\section{Saturation of the HF half-cycle on Al$_2$O$_3$}

In one etch cycle, HF first fluorinates the surface of Al$_2$O$_3$, and trimethylaluminium then removes the fluorinated material by ligand exchange. This page derives how the etch per cycle (EPC) depends on the HF dose time $t$. For a constant HF flux $F$ the result is
\begin{equation}
\mathrm{EPC}(t)=\mathrm{EPC}_{\mathrm{sat}}\left[1-\exp\left(-\frac{s_0Ft}{N_s}\right)\right],
\label{eq:result}
\end{equation}
where $s_0$ is the initial sticking probability and $N_s$ the density of uptake sites. The exposure that leaves a fraction $\varepsilon$ of the sites unmodified is
\begin{equation}
Ft_\varepsilon=\frac{N_s}{s_0}\ln\frac{1}{\varepsilon}.
\label{eq:dose}
\end{equation}

\subsection{Premises and conventions}

\begin{enumerate}
\item \textbf{Gas.} The HF above a planar surface is an ideal gas of molecular mass $m$ with a Maxwell velocity distribution at temperature $T$. Its pressure $p$ is the same above every part of the surface. The flux $F$ counts arriving molecules per unit area and time, whether they react or not.
\item \textbf{Sites.} The surface has $N_s$ equivalent uptake sites per unit area. One site takes up one HF molecule. The modified fraction is $\theta$, so the number of HF molecules taken up per unit area is $N_s\theta$.
\item \textbf{Uptake.} A molecule that arrives at an unmodified site reacts there with probability $s_0$, where $0<s_0\le 1$. Otherwise it returns to the gas. A molecule that arrives at a modified site also returns to the gas. The value of $s_0$ depends neither on $\theta$ nor on time.
\item \textbf{Irreversibility.} A modified site stays modified until the removal step.
\item \textbf{Complete removal.} The trimethylaluminium step removes all modified material and no unmodified material. It leaves a surface with $N_s$ unmodified sites per unit area, so every HF dose starts at $\theta=0$.
\item \textbf{Stoichiometry.} One aluminium atom of the film leaves for every three HF molecules taken up, at every value of $\theta$. The oxygen that belongs to it leaves as water.
\end{enumerate}

The last premise follows the balanced equations
\begin{equation}
\mathrm{Al_2O_3}+6\,\mathrm{HF}\rightarrow 2\,\mathrm{AlF_3}+3\,\mathrm{H_2O},
\end{equation}
\begin{equation}
\mathrm{AlF_3}+2\,\mathrm{Al(CH_3)_3}\rightarrow 3\,\mathrm{AlF(CH_3)_2}.
\end{equation}
The first consumes six HF molecules for two aluminium atoms of the film. In the second, one of the three aluminium atoms on the right comes from the film and two come from the precursor. The model takes all products to leave the surface.

\subsection{Step 1: from pressure to flux}

Let $n$ be the number density of HF and $v$ the velocity component towards the surface. Molecules with velocity component between $v$ and $v+dv$ reach unit area at the rate $n\,v\,f(v)\,dv$, where $f$ is the one-dimensional Maxwell distribution. Molecules with $v>0$ contribute, so
\begin{equation}
F=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,
\exp\left(-\frac{mv^2}{2k_BT}\right)dv
=n\sqrt{\frac{k_BT}{2\pi m}}.
\end{equation}
The integral follows from $\int_0^\infty v\,e^{-bv^2}dv=1/(2b)$ with $b=m/(2k_BT)$. Inserting the ideal-gas law $n=p/(k_BT)$ gives
\begin{equation}
F=\frac{p}{\sqrt{2\pi mk_BT}}.
\label{eq:flux}
\end{equation}

\subsection{Step 2: the rate equation}

During a short time $dt$, $F\,dt$ molecules arrive per unit area. The flux is uniform and the sites are equivalent, so a share $1-\theta$ of these molecules arrives at unmodified sites. Of that share, a fraction $s_0$ reacts. Each reaction modifies one site, and no modified site reverts. The balance of modified sites per unit area is therefore
\begin{equation}
N_s\frac{d\theta}{dt}=s_0F(t)\,(1-\theta),\qquad \theta(0)=0.
\label{eq:rate}
\end{equation}
The sticking probability averaged over the whole surface is $s_0(1-\theta)$. It equals $s_0$ at the start of the dose, which is why $s_0$ is called the initial sticking probability.

The flux is written as $F(t)$ because the next step does not need it to be constant. This covers a gas pulse whose pressure rises and falls.

\subsection{Step 3: solving for the modified fraction}

Define the exposure up to time $t$ as
\begin{equation}
\Phi(t)=\int_0^tF(t')\,dt',
\end{equation}
which is a number of molecules per unit area. Let $u=1-\theta$ be the unmodified fraction. Equation~\eqref{eq:rate} becomes
\begin{equation}
\frac{du}{dt}=-\frac{s_0F(t)}{N_s}\,u,\qquad u(0)=1.
\end{equation}
Since $d\Phi/dt=F(t)$, the product rule gives
\begin{equation}
\frac{d}{dt}\left[u\,e^{s_0\Phi/N_s}\right]
=e^{s_0\Phi/N_s}\left[\frac{du}{dt}+\frac{s_0F(t)}{N_s}u\right]=0.
\end{equation}
The product in the first bracket is constant. At $t=0$ it equals 1, because $u(0)=1$ and $\Phi(0)=0$. Hence
\begin{equation}
u=e^{-s_0\Phi/N_s},\qquad
\theta=1-e^{-s_0\Phi/N_s}.
\label{eq:theta}
\end{equation}
Two pulses of different shape but equal exposure thus give the same modified fraction. For constant flux, $\Phi=Ft$.

\subsection{Step 4: the same answer from counting hits}

The exponential can also be obtained without a differential equation. Assign each site an equal area $1/N_s$. During the exposure $\Phi$ a site receives $\lambda=\Phi/N_s$ hits on average. Molecules of an ideal gas arrive independently, so the number of hits $k$ follows a Poisson distribution with mean $\lambda$. The site is still unmodified if all $k$ hits have failed to react, which has probability $(1-s_0)^k$. Summing over $k$,
\begin{equation}
u=\sum_{k=0}^{\infty}e^{-\lambda}\frac{\lambda^k}{k!}(1-s_0)^k
=e^{-\lambda}e^{\lambda(1-s_0)}=e^{-s_0\lambda}.
\end{equation}
With $\lambda=\Phi/N_s$ this is Eq.~\eqref{eq:theta}. The unmodified sites that remain near saturation are those on which no hit has yet succeeded.

\subsection{Step 5: from modified fraction to etch per cycle}

At the end of the dose, $N_s\theta$ HF molecules have been taken up per unit area. By the stoichiometry premise the removal step takes away $N_s\theta/3$ aluminium atoms of the film per unit area. Let $n_{\mathrm{Al}}$ be the number of aluminium atoms per unit volume of the film. The removed thickness, averaged over the surface, is
\begin{equation}
\mathrm{EPC}=\frac{N_s\theta}{3n_{\mathrm{Al}}}
=\mathrm{EPC}_{\mathrm{sat}}\,\theta,\qquad
\mathrm{EPC}_{\mathrm{sat}}=\frac{N_s}{3n_{\mathrm{Al}}}.
\label{eq:epcsat}
\end{equation}
Inserting Eq.~\eqref{eq:theta} with $\Phi=Ft$ gives Eq.~\eqref{eq:result}. Complete removal has been used twice: it sets $\theta=0$ at the start of each dose, and it turns all modified material into etched thickness.

\subsection{Step 6: exposure for a chosen residue}

Set $u=\varepsilon$ in Eq.~\eqref{eq:theta}, with $0<\varepsilon<1$, and take the logarithm:
\begin{equation}
\ln\varepsilon=-\frac{s_0\Phi_\varepsilon}{N_s}
\quad\Longrightarrow\quad
\Phi_\varepsilon=\frac{N_s}{s_0}\ln\frac1\varepsilon.
\end{equation}
For constant flux this is Eq.~\eqref{eq:dose}. Using Eq.~\eqref{eq:flux}, the product of pressure and time becomes
\begin{equation}
p\,t_\varepsilon=\sqrt{2\pi mk_BT}\;\frac{N_s}{s_0}\ln\frac1\varepsilon.
\label{eq:pt}
\end{equation}
At fixed $T$, $N_s$ and $s_0$, doubling the pressure halves the required time. Each further exposure of $(N_s/s_0)\ln 10$ divides the unmodified fraction by ten. Since $\varepsilon>0$ at every finite exposure, the EPC approaches its plateau from below without reaching it.

\subsection{What a saturation curve tells you}

\textbf{Initial slope.} Differentiating the EPC with respect to exposure at $\Phi=0$ gives
\begin{equation}
\left.\frac{d\,\mathrm{EPC}}{d\Phi}\right|_{0}
=\mathrm{EPC}_{\mathrm{sat}}\frac{s_0}{N_s}=\frac{s_0}{3n_{\mathrm{Al}}}.
\label{eq:slope}
\end{equation}
The site density cancels. The initial slope therefore determines $s_0$, and the plateau determines $N_s$ through Eq.~\eqref{eq:epcsat}, provided that $n_{\mathrm{Al}}$ is known.

\textbf{Two doses instead of a plateau.} Let $E_1$ be the EPC at exposure $\Phi$ and $E_2$ the EPC at $2\Phi$. With $u=e^{-s_0\Phi/N_s}$ the unmodified fractions are $u$ and $u^2$, so
\begin{equation}
\frac{E_2}{E_1}=\frac{1-u^2}{1-u}=1+u.
\label{eq:ratio}
\end{equation}
The unmodified fraction after the shorter dose is thus $u=E_2/E_1-1$. Moreover,
\begin{equation}
2E_1-E_2=\mathrm{EPC}_{\mathrm{sat}}(1-u)^2
\quad\Longrightarrow\quad
\mathrm{EPC}_{\mathrm{sat}}=\frac{E_1^2}{2E_1-E_2}.
\end{equation}

\textbf{Use of the gas.} A dose down to residue $\varepsilon$ consumes $N_s(1-\varepsilon)$ molecules per unit area out of $\Phi_\varepsilon$ arrivals. The consumed fraction is
\begin{equation}
\eta=\frac{N_s(1-\varepsilon)}{\Phi_\varepsilon}
=s_0\,\frac{1-\varepsilon}{\ln(1/\varepsilon)}.
\label{eq:eta}
\end{equation}
It is the average of $s_0(1-\theta)$ over the exposure.

\subsection{Why complete removal is a separate premise}

Replace complete removal by a step that clears a fraction $r$ of the modified sites, with $0<r\le1$. Cleared sites become unmodified, and the others stay modified. Keep all other premises. Let $\theta_j$ be the modified fraction at the end of dose $j$, and let $u=e^{-s_0\Phi/N_s}$ for the fixed exposure $\Phi>0$ per cycle. The next dose starts with the modified fraction $(1-r)\theta_j$ and multiplies the unmodified fraction by $u$:
\begin{equation}
\theta_{j+1}=1-\left[1-(1-r)\theta_j\right]u.
\end{equation}
Setting $\theta_{j+1}=\theta_j=\theta_*$ gives the steady value
\begin{equation}
\theta_*=\frac{1-u}{1-(1-r)u}.
\end{equation}
Subtracting the steady equation from the recursion gives $\theta_{j+1}-\theta_*=(1-r)u\,(\theta_j-\theta_*)$. The factor $(1-r)u$ is at least 0 and smaller than 1, so the cycles converge to $\theta_*$. A fraction $r$ of the modified material is removed, and the steady EPC is
\begin{equation}
\mathrm{EPC}_*=\mathrm{EPC}_{\mathrm{sat}}\,\frac{r(1-u)}{1-(1-r)u}.
\label{eq:partial}
\end{equation}
For $r=1$ this returns Eq.~\eqref{eq:result}. For long doses $u\rightarrow0$ and the plateau is $r\,\mathrm{EPC}_{\mathrm{sat}}$. A plateau in the HF exposure therefore does not prove that removal is complete. For short doses $u\rightarrow1$, the denominator tends to $r$, and the initial slope is again that of Eq.~\eqref{eq:slope}.

\subsection{Numerical illustration: HF on a corundum surface}

Take a planar corundum surface at $T=$ 550 K under HF at a constant pressure of 1 Pa, with $m=$ 20.006 amu. The target residue is $\varepsilon=$ 0.01. The model uses an assumed site density $N_s=$ 8 × 10¹⁴ cm$^{-2}$ and an assumed initial sticking probability $s_0=$ 0.001. The times and thicknesses below are results of this model.

\textbf{Aluminium density.} The compiled lattice constants of corundum are $a=$ 4.7589 \AA{} and $c=$ 12.991 \AA{} (Lallet 2009, room temperature presumed). Etched thickness is referred to these lattice constants. The hexagonal cell of the corundum structure contains six formula units, hence 12 aluminium atoms, in the volume $\sqrt3\,a^2c/2$. This gives
\begin{equation}
n_{\mathrm{Al}}=\frac{24}{\sqrt3\,a^2c},
\end{equation}
which is 4.71 × 10²² cm$^{-3}$. Equation~\eqref{eq:epcsat} then gives $\mathrm{EPC}_{\mathrm{sat}}=$ 0.566 \AA.

\textbf{Dose.} Equation~\eqref{eq:flux} gives a flux of 2.51 × 10¹⁸ cm$^{-2}$\,s$^{-1}$. The time constant $\tau=N_s/(s_0F)$ is 0.318 s. The required exposure is $\Phi_\varepsilon=$ 3.68 × 10¹⁸ cm$^{-2}$, reached after $t_\varepsilon=$ 1.47 s. In terms of pressure and time, Eq.~\eqref{eq:pt} gives 1.47 Pa\,s. The EPC at this dose is 0.561 \AA, and by Eq.~\eqref{eq:eta} the fraction of arriving HF that is consumed is 2.15 × 10⁻⁴.

\textbf{Curve.} Equation~\eqref{eq:result} gives the following values.

\begin{center}
\begin{tabular}{ccc}
Dose time (s) & Unmodified fraction & EPC (\AA) \\
\hline
0.25 & 0.456 & 0.308 \\
0.5 & 0.208 & 0.448 \\
1 & 0.0433 & 0.542 \\
2 & 0.00187 & 0.565 \\
\end{tabular}
\end{center}

The second and third rows differ by a factor of two in exposure. Equation~\eqref{eq:ratio} applied to their EPC values gives an unmodified fraction of 0.208 after 0.5 s, in agreement with the second row.

The plot below shows this saturation curve ($r=1$) together with the steady EPC of Eq.~\eqref{eq:partial} for removal fractions $r=1/2$ and $r=1/4$, all at 550 K and 1 Pa with $N_s=$ 8 × 10¹⁴ cm$^{-2}$ and $s_0=$ 0.001. All three curves start with the same slope and level off, but the plateau height is proportional to $r$, so saturation alone does not show that removal is complete.

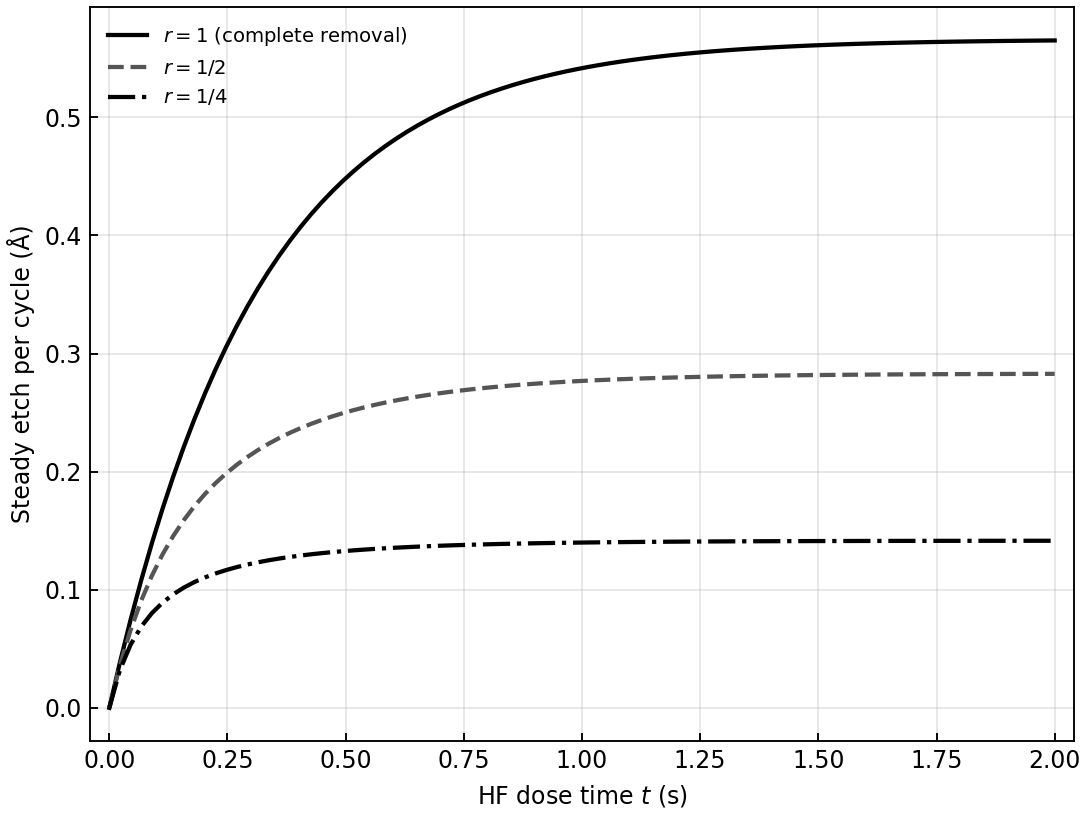

